Dear Clara,

The sign of one static detuning decides whether your Stark pulse moves H₂ from v = 0 to v = 1 or leaves it where it was. Below I fix the model, go through an attempt that fails on this sign, and then derive the transfer probability with the sign put right.

MODEL AND CONVENTIONS

I keep two states of H₂, v = 0 and v = 1, each with one fixed rotational state. The pump and Stokes pulses couple them through a real two-photon Rabi frequency Ω(t). A third pulse, the Stark pulse, shifts the transition. Decay, dephasing, Doppler shifts and the Stark shifts due to the pump and Stokes pulses are left out of the model. All frequencies are angular.

Let ω be the Raman frequency of the unperturbed molecule and δ the pump frequency minus the Stokes frequency. I assume that the Stark pulse lowers the Raman frequency by

S(t) = S₀ exp(−t²/Ts²), with S₀ > 0.

The detuning is defined as transition minus light:

Δ(t) = ω − S(t) − δ = Δ₀ − S(t), with Δ₀ = ω − δ.

In the rotating frame, with the basis ordered as (v = 0, v = 1), the Hamiltonian is

H = (ħ/2) × [[−Δ, Ω], [Ω, Δ]].

Its eigenvalues are ±(ħ/2)√(Δ² + Ω²). When Ω vanishes, v = 0 is the lower state for Δ > 0 and the upper state for Δ < 0.

The Raman coupling is a Gaussian delayed by τ against the Stark pulse:

Ω(t) = Ω₀ exp(−(t − τ)²/Tp²).

The conditions of our exercise are Ts = 5 ns, Tp = 5 ns, τ = 4 ns and a static detuning of magnitude D = 10 ns⁻¹. The side on which we place it is ours to choose. For the strengths I take the assumed values S₀ = 40 ns⁻¹ and Ω₀ = 5 ns⁻¹. The numbers below therefore belong to this model, not to measured H₂.

The question is: what fraction of the population does the Stark-chirped passage transfer to v = 1?

THE ATTEMPT THAT GOES WRONG

Everything in this section leads to a wrong answer.

(W1) Put the light off resonance with the unperturbed molecule.

(W2) Choose δ = ω + D, hence Δ₀ = −D.

(W3) The detuning during the pulses is then Δ(t) = −D − S₀ exp(−t²/Ts²).

(W4) This is negative at all times. The molecule starts in v = 0, which is the upper eigenstate, and in the adiabatic limit it stays in the upper eigenstate.

(W5) In that eigenstate the population of v = 1 is ½[1 − |Δ|/√(Δ² + Ω²)]. At the peak of the Raman coupling this equals 0.0063. It returns to zero as Ω goes to zero.

(W6) Wrong answer: the Stark-chirped passage transfers nothing, P = 0.

THE SYMPTOM

Look at what the Stark pulse does in (W3). Before it arrives, |Δ| is 10 ns⁻¹. At its peak, |Δ| is 50 ns⁻¹. The pulse meant to sweep the transition through resonance has driven it further away.

A second sign is that the answer contains neither S₀ nor τ. However strong you make the Stark pulse, and wherever you put the Raman pulses, (W6) stays the same. An answer about a chirped passage that does not depend on the chirp calls for a look at the crossing condition. With (W2) this condition reads exp(−t²/Ts²) = −D/S₀. The left side is positive and the right side is negative, so no real time satisfies it.

THE FAULTY LINE

The fault is in (W2). Steps (W3) to (W6) follow correctly from it in the adiabatic limit, but they describe a pulse sequence without a crossing. The Stark pulse lowers the transition frequency, so the light must wait below the unperturbed transition:

δ = ω − D, hence Δ₀ = +D.

The sign alone is not sufficient. The Stark shift must also reach the light, which requires S₀ > Δ₀.

THE MENDED DERIVATION

Step 1: the crossing times. With S₀ > Δ₀ > 0, the condition Δ(t) = 0 gives exp(−t²/Ts²) = Δ₀/S₀. It has two solutions,

t = ±tc, with tc = Ts √ln(S₀/Δ₀).

Step 2: the sweep rate. Differentiation gives

dΔ/dt = (2/Ts²) t S₀ exp(−t²/Ts²).

At a crossing the factor S₀ exp(−t²/Ts²) equals Δ₀. The slope is therefore −α at −tc and +α at +tc, where

α = 2Δ₀ √ln(S₀/Δ₀) / Ts.

Step 3: one crossing. I treat the two crossings as separate. Near each one I take Δ as linear in time and Ω as constant at its local value, Ω₋ at −tc and Ω₊ at +tc. These are the premises of the Landau–Zener formula. It gives the probability that the molecule keeps its vibrational state:

p₋ = exp(−πΩ₋²/(2α)), p₊ = exp(−πΩ₊²/(2α)).

The probability of changing the vibrational state is 1 − p. A large exponent means adiabatic passage, p near 0. A small exponent means diabatic passage, p near 1.

The factor in the exponent can be checked at weak coupling. First-order perturbation theory gives the amplitude for changing state as −(i/2)Ω ∫ exp(iαt²/2) dt, taken over all times. The squared modulus of the integral is 2π/α, so the probability is (Ω²/4)(2π/α) = πΩ²/(2α). This is the first term in the expansion of 1 − p.

Step 4: two crossings. Two paths lead from v = 0 to v = 1. The molecule can keep its state at the first crossing and change at the second, with amplitude of modulus √[p₋(1 − p₊)]. Or it can change at the first and keep its new state at the second, with modulus √[p₊(1 − p₋)]. Let φ be the relative phase of the two paths. Then

P(φ) = p₋(1 − p₊) + p₊(1 − p₋) + 2√[p₋p₊(1 − p₋)(1 − p₊)] cos φ.

Step 5: the phase average. If φ is spread uniformly over a full turn, the cosine averages to zero:

P = p₋(1 − p₊) + p₊(1 − p₋).

This is the transfer probability we wanted.

Step 6: when P is near 1. Subtracting from 1 gives

1 − P = p₋p₊ + (1 − p₋)(1 − p₊).

Neither term is negative, so a small shortfall requires both to be small. The first requires at least one small p. The second then requires the other p to be near 1. So P approaches 1 if and only if one crossing becomes adiabatic and the other diabatic.

WHY THE DELAY MATTERS

With τ = 0 the coupling has the same value at both crossings. Then p₋ = p₊ = p, and

P = 2p(1 − p) = ½ − ½(1 − 2p)².

This cannot exceed one half, whatever the strength of the Raman pulses. The second crossing undoes part of what the first has done.

A delay separates the two roles. From the Gaussian form of Ω(t),

Ω₊²/Ω₋² = exp(8 tc τ/Tp²).

For τ > 0 the later crossing has the stronger coupling. The ideal path is then easy to follow. The molecule starts in v = 0, the lower eigenstate. At −tc the coupling is weak, and the molecule stays in v = 0, which has now become the upper eigenstate. At +tc the coupling is strong, and the molecule follows the upper eigenstate, which turns into v = 1.

The detuning with Δ₀ = +D passes through zero at −tc and again at +tc, whereas the one with Δ₀ = −D stays negative throughout. Both are plotted against time together with the Raman coupling Ω(t), for D = 10 ns⁻¹, S₀ = 40 ns⁻¹, Ω₀ = 5 ns⁻¹, Ts = 5 ns, Tp = 5 ns and τ = 4 ns. You can see that the coupling is almost absent at the earlier crossing and close to its maximum at the later one.

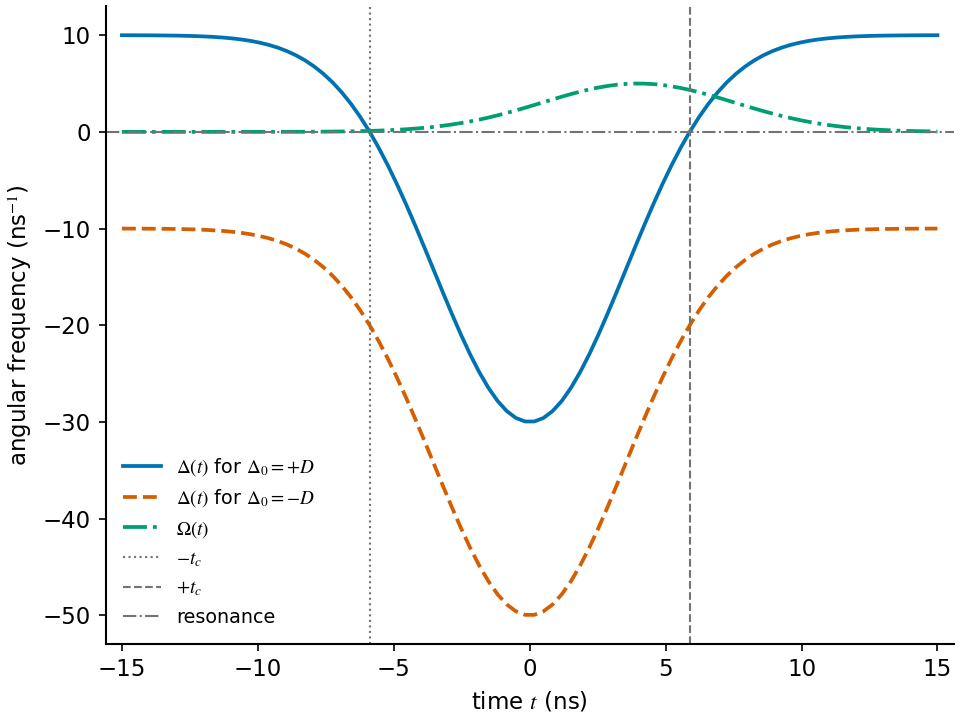

Reversing the sign of τ exchanges p₋ and p₊. The formula for P is symmetric in them, so Raman pulses that come early by the same amount give the same averaged transfer.

THE NUMBERS FOR OUR PULSES

With Δ₀ = +D, the crossings lie at ±5.89 ns and the sweep rate is α = 4.71 ns⁻².

Earlier crossing:
Ω₋ = 0.100 ns⁻¹
πΩ₋²/(2α) = 0.00335
p₋ = 0.9967

Later crossing:
Ω₊ = 4.34 ns⁻¹
πΩ₊²/(2α) = 6.27
p₊ = 0.00189

The averaged transfer is P = 0.9948, with a shortfall of 0.0052. The interference term can move P by at most 0.0050 in either direction. So for every value of φ, the transfer in this model lies between 0.9898 and 0.9998.

The separation of the crossings can be compared with the duration of the passage. In the linearised sweep, |Δ| is below Ω₊ from a time Ω₊/α before the later crossing to the same time after it, which makes 1.84 ns in all. The crossings are 11.8 ns apart.

If you kept all other settings and removed the delay, the same formula would give P = 0.482.

THE SIZE OF THE ERROR

The wrong attempt gives P = 0 and the mended derivation gives P = 0.9948. The error is therefore −99.5 percentage points: the wrong sign loses the entire predicted transfer. For 1000 model molecules starting in v = 0, the wrong calculation leaves all of them there, while the mended one puts 995 of them in v = 1 on average.

At the laser table, the correction is a change of the difference frequency δ from ω + D to ω − D. In cyclic frequency you must lower it by D/π = 3.18 GHz. The pulse energies, durations and delay stay as they are.

Before you set the lasers, check the sign with one line: Δ at the peak of the Stark pulse, Δ₀ − S₀, must have the opposite sign to Δ₀. For the mended choice the two values are −30 ns⁻¹ and +10 ns⁻¹, so the detuning passes through zero on the way in and again on the way out. For the wrong choice they are −50 ns⁻¹ and −10 ns⁻¹, and the Gaussian pulse produces no crossing.